**Friedel sum rule as a constraint on screening**

**Statement.** An ion of charge Ze (e > 0) sits in an electron gas with g_v uncoupled valleys, each isotropic and parabolic with mass m. The electrons are independent and move in a screened potential energy V(r). At fixed chemical potential μ, neutrality requires

Z = ∫ (−∂f/∂E) Ξ(E) dE, Ξ(E) = (2g_v/π) Σ_l (2l+1) δ_l(E).

Here f is the Fermi function and δ_l → 0 as E → ∞. For E < 0, δ_l means π times the number of bound levels of angular momentum l below E.

For V = −Ze² exp(−qr)/(4πεr), Born phase shifts give q² = q0² = (e²/ε) ∂n/∂μ. Phase shifts beyond Born order can give different q for Z = +1 and Z = −1, as the following model shows.

**Smallest model.** Take n-type Ge with g_v = 4 at 77 K and one ion per periodic cell of volume Ω = L³. Keep one basis function per valley and spin, the constant envelope, with energy E0. The G = 2g_v = 8 states have occupation f0 without the ion. The periodic sum of Yukawa potentials shifts each level by its cell average,

V̄ = −Ze²/(εΩq²).

Neutrality, G[f(E0+V̄) − f0] = Z, has the closed solution

V̄ = −k_BT ln{(f0+Z/G)(1−f0) / [f0(1−f0−Z/G)]}, q² = −Ze²/(εΩV̄),

provided 0 < f0 + Z/G < 1. To first order in V̄ it becomes

q0² = (e²/ε) G f0(1−f0)/(Ωk_BT) = (e²/ε) ∂n/∂μ.

**Numbers.** Assumed are L = 20 nm and 2 electrons per cell before the ion is added, so f0 = 0.250 and n = 2.50 × 10¹⁷ cm⁻³. The compiled static dielectric constant, 16.2 at 300 K (Ioffe Institute), is assumed to hold at 77 K.

| Case | abs(V̄)/k_BT | q (nm⁻¹) | 1/q (nm) |
|---|---|---|---|
| Born, either sign | 0.667 | 0.178 | 5.63 |
| Z = +1, attractive | 0.588 | 0.189 | 5.29 |
| Z = −1, repulsive | 0.847 | 0.158 | 6.35 |

Inserted into the full occupation formula, the Born shifts displace 1.15 and −0.831 electrons instead of +1 and −1.

**Proof of the general rule.** In a large sphere of radius R, the levels obey kR − lπ/2 + δ_l = νπ with integer ν. The potential therefore adds δ_l/π states below E for each l, magnetic quantum number, spin and valley, which totals Ξ(E). The displaced charge is ∫ f dΞ. Integration by parts gives the stated rule.

In Born order,

δ_l = −(2mk/ħ²) ∫ V j_l²(kr) r² dr.

With Σ_l (2l+1) j_l² = 1 and the Yukawa integral,

Ξ = Ze² g(E)/(εq²), g(E) = g_v mk/(π²ħ²),

where g is the density of states per volume. Since ∫ (−∂f/∂E) g dE = ∂n/∂μ, setting the displaced charge to Z gives q0².

**Comparison with the model.** One level per valley and spin gives

Ξ(E) = G[Θ(E−E0−V̄) − Θ(E−E0)],

with Θ the unit step. The thermal average of Ξ is G[f(E0+V̄) − f0], the model's neutrality condition. Its first-order form, Ξ = −GV̄ δ(E−E0) with δ the Dirac function, gives the Born result.

**Sign of the difference.** Write x = 1/G. The attractive ion has the larger q when its abs(V̄) is the smaller, that is, when

f0²[(1−f0)²−x²] − (1−f0)²(f0²−x²) = x²(1−2f0) > 0.

When both signs are admissible, attraction thus gives the larger q for f0 < 1/2, repulsion for f0 > 1/2, and the two coincide at f0 = 1/2.

Gf0, the number of electrons per cell before the ion is added, is varied in the plot of q for both signs of the ion and in Born order, with T = 77 K, L = 20 nm and the dielectric constant 16.2 held fixed. The attractive curve lies above the repulsive one at low filling, crosses it at f0 = 1/2 and lies below it at higher filling.

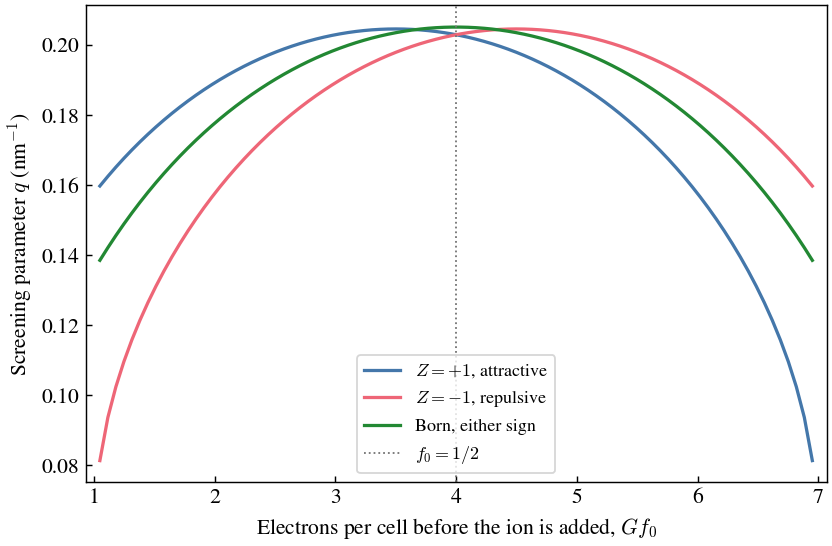

